**Vertical axis.** The system is a single model oscillator with $\omega=1000$ and cubic constant $\phi_3=100\ \mathrm{cm^{-1}}$. $Z$ is its ground level above the potential minimum, and $\nu$ is its fundamental. Three estimates of $Z$ compete, and the lowest line wins. Lines are second-order perturbation theory; dots are diagonalizations of the same Hamiltonian. Moving right raises only the quartic constant $\phi_4$.

**Solid line, right arm.** From its foot near 1.22 to the dot at 2.8, the line climbs about $0.50\ \mathrm{cm^{-1}}$, a slope of $0.50/1.58\approx0.32$. One unit on the horizontal axis is $10\ \mathrm{cm^{-1}}$ of $\phi_4$, so $Z$ gains about $0.032\,\phi_4$. That is the first-order quartic shift, $\langle q^4\rangle/24=1/32$, with $q$ the dimensionless coordinate. $H$ ignores it entirely.

**Dashed line, left arm.** It is as steep as the solid line's right arm, but falls. $F$ must therefore be rising twice as fast as $Z$, by $\phi_4/16$. It starts below $Z$, catches up at the dashed foot and then overshoots.

**Green line.** Averaging $H$ with $F$ halves the shift of $F$. For the quartic part, half is exactly right, hence the flat line. The cubic part lowers $Z$ by $\frac{11}{288}\phi_3^2/\omega$ but $F$ by $\frac{30}{288}\phi_3^2/\omega$, and half of 30 is 15, not 11. The leftover $\frac{4}{288}\phi_3^2/\omega$ is the height of the line. At this order the midpoint is never exact here, but its error does not depend on $\phi_4$.

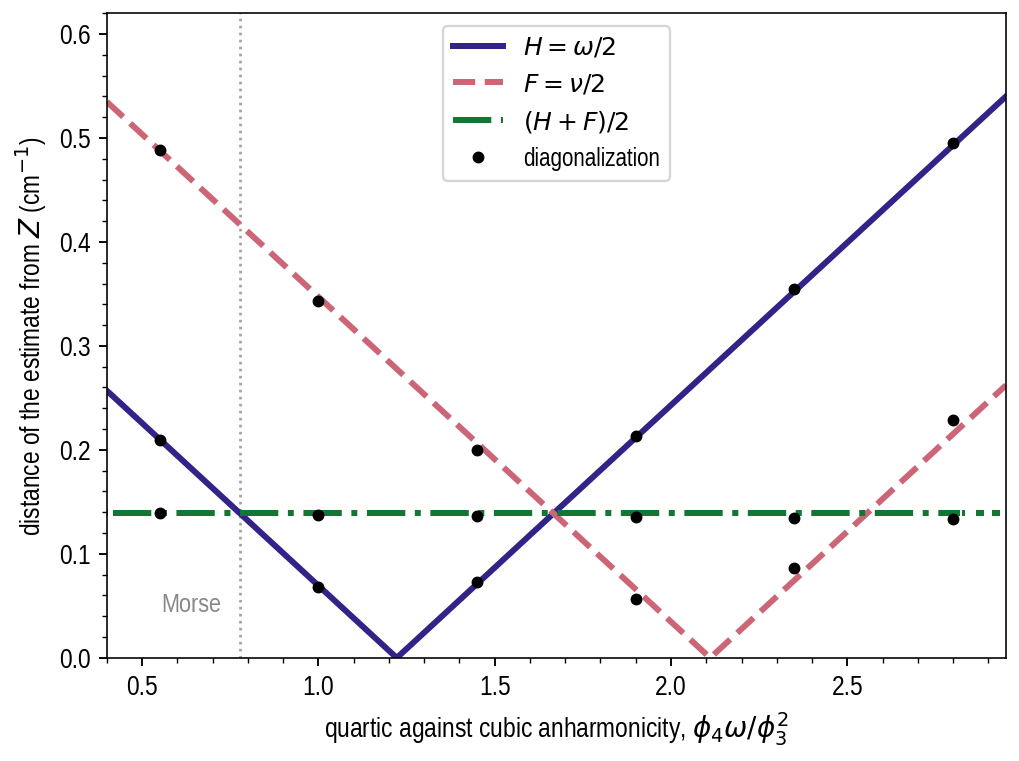

**Dotted vertical line.** A Morse oscillator has this ratio of constants. Compare the heights at which it meets the solid and dashed lines: they stand as 1 to 3. $Z$ lies a quarter of the way down from $H$ to $F$, so $H$ and the midpoint tie, one too high and the other too low by the same amount. To the left, the midpoint wins. Computed water (MP2/cc-pVDZ surface, second-order levels) has its $Z$ 0.354 of the way down, so there too the midpoint beats both $H$ and $F$. In water, though, couplings between modes help to set that fraction, and this one-mode plot has none.

**Between the two feet.** Here $Z$ lies above both $H$ and $F$. An average of two numbers that are both too low cannot beat the better of them, so green is never the lowest line in this stretch. $H$ wins the first part, $F$ the second.

**Where all three lines meet.** Read the position on the horizontal axis. It marks the ratio at which the quartic and cubic shifts of the fundamental cancel, $\phi_4/16=5\phi_3^2/(48\omega)$. Then $\nu=\omega$, and $H$, $F$ and their midpoint are one and the same number. Their agreement is perfect, yet the common error is plainly not zero. A fundamental equal to its harmonic wavenumber does not certify a harmonic ground state: a constant shift common to all levels drops out of $\nu$ but stays in $Z$.

**Dots beside the dashed foot.** The dot at 1.9 lies below the line, the one at 2.35 above it. Both record the same fault: perturbation theory puts $F$ slightly too low relative to $Z$. The absolute value folds the plot at zero and reverses the look of the error. Unfold it by giving the second dot a minus sign, and a straight line between the two crosses zero near 2.08, a little left of the drawn foot.

**Right edge.** $Z$ is again enclosed, now with $H$ below and $F$ above. Follow the dashed line up to its last crossing with green; beyond it, the midpoint takes over once more. The rule is the same on both sides: when $Z$ lies between $H$ and $F$, the midpoint is best if $Z$ is more than a quarter of the gap from either end. Nearer than that, take the nearer end.